# Thickness-averaged conversion in an absorbing, non-bleaching film

## Problem 1. The dose at each depth

**Lecturer:** A resist film occupies $0\le z\le d$, with $z$ measured down from its top surface. Light of a single vacuum wavelength $\lambda$ enters at normal incidence, uniformly over the surface, with irradiance $I_0(t)$. Nothing is scattered and neither interface reflects. The absorption coefficient $\alpha>0$, defined on the natural-logarithm scale, is the same at every depth and time. Find the dose $D(z)$, the energy per unit area that crosses depth $z$ during the exposure.

### Solution

**Student:** A slice $dz$ removes the fraction $\alpha\,dz$ of the light, so $\partial I/\partial z=-\alpha I$ and $I=I_0(t)e^{-\alpha z}$. But I object to a constant $\alpha$. The photoacid generator, the PAG, must absorb in order to react, and reacting uses it up. Why doesn't the film bleach?

**Lecturer:** Give the PAG a uniform initial number density $N_0$, an absorption cross-section $\sigma$ and an unreacted fraction $m(z,t)$. Let the products of one molecule have the combined cross-section $\sigma_p$, and let the rest of the film contribute a constant $\alpha_0\ge0$. Then

$$\alpha=\alpha_0+N_0\left[\sigma m+\sigma_p(1-m)\right].$$

Our model takes $\sigma_p=\sigma$, so $\alpha=\alpha_0+N_0\sigma$ whatever the conversion. Its parameters must therefore satisfy $N_0\sigma\le\alpha$. The factor $e^{-\alpha z}$ now comes out of the time integral:

$$D(z)=Ee^{-\alpha z},\qquad E=\int I_0(t)\,dt.$$

Here $E$ is the incident dose.

## Problem 2. The unreacted fraction at each depth

**Lecturer:** Suppose the PAG molecules stay in place and react by direct absorption of single photons, with no other route. Each absorption converts the molecule with a fixed probability $\phi$, the quantum yield. Find $m(z)$ after the exposure, starting from $m=1$.

### Solution

**Student:** A photon carries the energy $hc/\lambda$, where $h$ is Planck's constant and $c$ the speed of light. One molecule thus absorbs at the rate $\sigma I\lambda/(hc)$, and

$$\frac{\partial m}{\partial t}=-CIm,\qquad C=\frac{\phi\sigma\lambda}{hc}. \tag{1}$$

But the products go on absorbing. Don't we need another term for the photons they take from the remaining PAG?

**Lecturer:** That loss is already counted in $\alpha$, and hence in the local irradiance $I$. Divide by $m$ and integrate over time to get $\ln m=-CD(z)$, or

$$m(z)=\exp\left(-CEe^{-\alpha z}\right). \tag{2}$$

The exposure rate constant $C$ is an area per energy. We will use the dimensionless dose $x=CE$, the optical thickness $a=\alpha d$ and the local exposure $u=xe^{-\alpha z}$, with $x>0$ and $a>0$. Then $m=e^{-u}$, and $u$ falls from $x$ at the top to $xe^{-a}$ at the bottom.

## Problem 3. The average over the thickness

**Lecturer:** Write $\langle f\rangle=\frac1d\int_0^d f\,dz$ for a thickness average. Express $\langle m\rangle$ through the exponential integral

$$E_1(y)=\int_y^\infty\frac{e^{-u}}{u}\,du,\qquad y>0,$$

and find its limits for a thin film, a small dose and a large dose.

### Solution

**Student:** I change variable from $z$ to $u$. Since $du=-\alpha u\,dz$, the minus sign reverses the limits:

$$\langle m\rangle=\frac1a\int_{xe^{-a}}^{x}\frac{e^{-u}}{u}\,du. \tag{3}$$

This is the integral from $xe^{-a}$ to infinity minus the integral from $x$ to infinity, so

$$\boxed{\langle m\rangle=\frac{E_1\left(CEe^{-\alpha d}\right)-E_1(CE)}{\alpha d}} \tag{4}$$

and the mean conversion is $X=1-\langle m\rangle$. I distrust this, though. $E_1$ diverges at zero argument, and we divide by the thickness. How can it survive a vanishing dose or a vanishing film?

**Lecturer:** Go back to (3). Inside the interval, $e^{-u}$ lies between its two end values, and the integral of $du/u$ over the interval equals $a$. Therefore

$$e^{-x}<\langle m\rangle<\exp\left(-xe^{-a}\right). \tag{5}$$

As $a\to0$ both bounds tend to $e^{-x}$, the surface value. As $x\to0$ both tend to 1, so the divergences in (4) cancel. As $x\to\infty$ at fixed $a$, both tend to 0.

## Problem 4. Averaging the dose first

**Lecturer:** A shortcut inserts the depth-averaged dose into the exponential and takes $e^{-\langle u\rangle}$ as the unreacted fraction. Find the sign of the difference $\Delta=\langle m\rangle-e^{-\langle u\rangle}$ and bound its size.

### Solution

**Student:** The mean exposure is

$$\langle u\rangle=xg,\qquad g=\frac{1-e^{-a}}{a}.$$

I expect $\Delta=0$. The upper part of the film gets more than the mean dose, the lower part gets less, and the excess balances the deficit.

**Lecturer:** They balance in the term linear in $u-\langle u\rangle$. Taylor's theorem with the Lagrange remainder supplies the rest:

$$e^{-u}=e^{-\langle u\rangle}-e^{-\langle u\rangle}\left(u-\langle u\rangle\right)+\tfrac12e^{-\xi}\left(u-\langle u\rangle\right)^2,$$

where $\xi$ lies between $u$ and $\langle u\rangle$. Average over the thickness. The linear term vanishes and leaves

$$\Delta=\tfrac12\left\langle e^{-\xi}\left(u-\langle u\rangle\right)^2\right\rangle.$$

Because $u$ varies with depth, this is positive:

$$\langle m\rangle>\exp\left(-CE\,\frac{1-e^{-\alpha d}}{\alpha d}\right). \tag{6}$$

The shortcut conversion $X_s=1-e^{-xg}$ therefore overestimates $X$ by $\Delta$.

**Student:** A positive difference could still be tiny. What sets its size?

**Lecturer:** The variance of the exposure,

$$V=\langle u^2\rangle-\langle u\rangle^2=x^2\left[\frac{1-e^{-2a}}{2a}-g^2\right].$$

Since $\xi$ lies between $xe^{-a}$ and $x$,

$$\tfrac12Ve^{-x}\le\Delta\le\tfrac12V\exp\left(-xe^{-a}\right).$$

For small $a$ at fixed $x$, expanding the exponentials gives $V=x^2a^2/12+O(a^3)$. The two bounds then agree to leading order, and

$$\Delta=\frac{x^2e^{-x}}{24}\,a^2+O(a^3).$$

The error of the shortcut thus starts at second order in the optical thickness.

## Problem 5. The dose for a chosen conversion

**Lecturer:** Show that a target mean conversion $q$, with $0<q<1$, fixes a unique dose. Bracket that dose, and bound what a doubling of the dose can achieve.

### Solution

**Student:** The definition of $E_1$ gives $E_1'(y)=-e^{-y}/y$. Differentiating (4),

$$\frac{\partial X}{\partial x}=\frac{\exp\left(-xe^{-a}\right)-e^{-x}}{ax}>0. \tag{7}$$

By the limits in Problem 3, $X$ rises continuously from 0 to 1, so $X=q$ has one root, $x_q$. But the unknown sits inside two exponential integrals. Where do I look for it?

**Lecturer:** Use the two inequalities. The shortcut reaches the target at $x_s=-\ln(1-q)/g$, where (6) says that $X<q$. The bottom of the film reaches the target at $x_b=-e^{a}\ln(1-q)$, where (5) says that $X>q$. Hence

$$\frac{-\ln(1-q)}{g}<x_q<-e^{a}\ln(1-q). \tag{8}$$

**Student:** Why not expose at $x_s$ and double the dose if that falls short?

**Lecturer:** The gain from doubling is limited. The numerator in (7) is less than 1, so $\partial X/\partial\ln x<1/a$. Integrating over an interval of length $\ln2$ gives

$$X(2x)-X(x)<\frac{\ln2}{a}. \tag{9}$$

A shortfall larger than $(\ln2)/a$ cannot be recovered by one doubling, whatever the starting dose.

## Problem 6. An oxime sulfonate PAG in a thick i-line resist

**Lecturer:** Expose a film 10 µm thick at the i-line wavelength, 365 nm. Represent its oxime sulfonate PAG by our model, assuming one acid molecule per converted PAG molecule. The assumed parameters are a cross-section of 2 × 10⁻¹⁷ cm², a quantum yield of 0.3, an initial PAG density of 5 × 10¹⁹ cm⁻³ and a film absorption coefficient of 0.25 µm⁻¹. The results will be those of this model resist.

Tabulate the conversion at four doses, starting from 75 mJ/cm² and doubling each time. Then find the dose for a mean conversion of 0.8, and the acid it generates per unit area.

### Solution

**Student:** First I check the parameters. The PAG contributes $N_0\sigma$ = 0.100 µm⁻¹, less than $\alpha$, as Problem 1 requires. Equation (1) gives $C$ = 0.0110 cm²/mJ. The optical thickness is $a$ = 2.50, so $g$ = 0.367, and the fraction of the incident dose that reaches the bottom is 0.0821. Equations (2) and (4) and the shortcut give these conversions:

| $E$ (mJ/cm²) | $x=CE$ | Top | Bottom | Mean $X$ | Shortcut $X_s$ |
|---|---|---|---|---|---|
| 75 | 0.827 | 0.563 | 0.066 | 0.247 | 0.262 |
| 150 | 1.65 | 0.809 | 0.127 | 0.412 | 0.455 |
| 300 | 3.31 | 0.963 | 0.238 | 0.611 | 0.703 |
| 600 | 6.61 | 0.999 | 0.419 | 0.796 | 0.912 |

The shortcut is too high in every row, as (6) demands. The largest gain from one doubling in the table is 0.200, below the bound of 0.277 from (9). Still, in the third row $\Delta$ is 0.092. Does a difference like that matter for choosing the dose?

**Lecturer:** Compare the two prescriptions. For the target of 0.8, the shortcut asks for 398 mJ/cm². At that dose, (4) gives a mean conversion of 0.691. Solving $X=q$ numerically inside the bracket (8) gives $x_q$ = 6.74, a dose of 611 mJ/cm². That is 1.54 times the shortcut dose. The acid generated per unit area is then $N_0dq$ = 4.0 × 10¹⁶ molecules per cm².

**Student:** But meeting the target on average doesn't mean that the bottom of the film meets it.

**Lecturer:** By (5), the bottom lags behind the mean. At 611 mJ/cm², equation (2) gives a conversion of 0.999 at the top and 0.425 at the bottom. To reach at least 0.8 at every depth, this model film needs the dose at the upper end of the bracket, $x_b/C$ = 1778 mJ/cm², which is 2.91 times the dose that meets the target on average.

The mean conversion $X$ stays below the shortcut $X_s$ and above the conversion at the bottom at every dose. The plot shows these three and the conversion at the top against the incident dose on a logarithmic axis, for $a$ = 2.50 and $C$ = 0.0110 cm²/mJ. The shortcut and the bottom cross the target of 0.8 at 398 and 1778 mJ/cm², the two ends of the bracket (8), and the mean crosses it between them, at 611 mJ/cm².

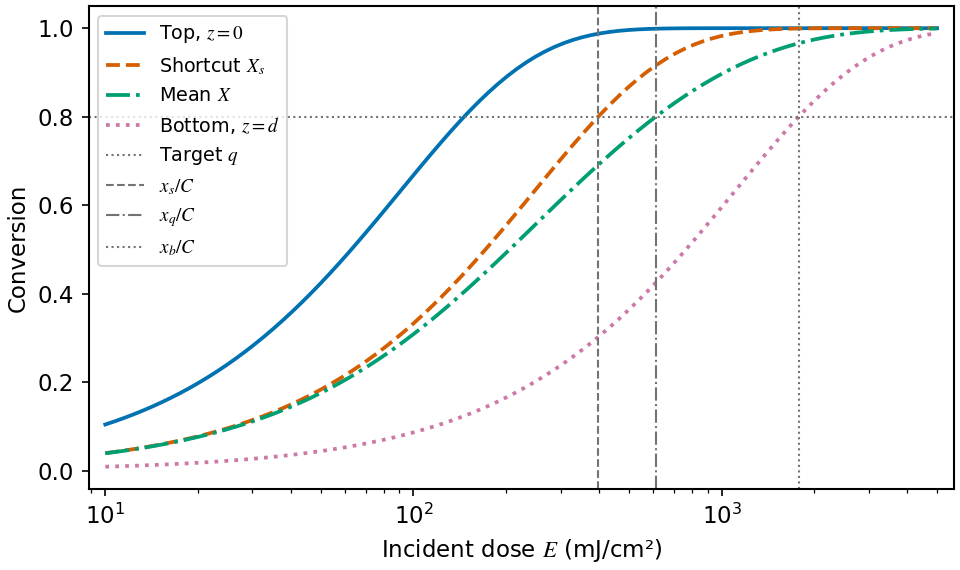

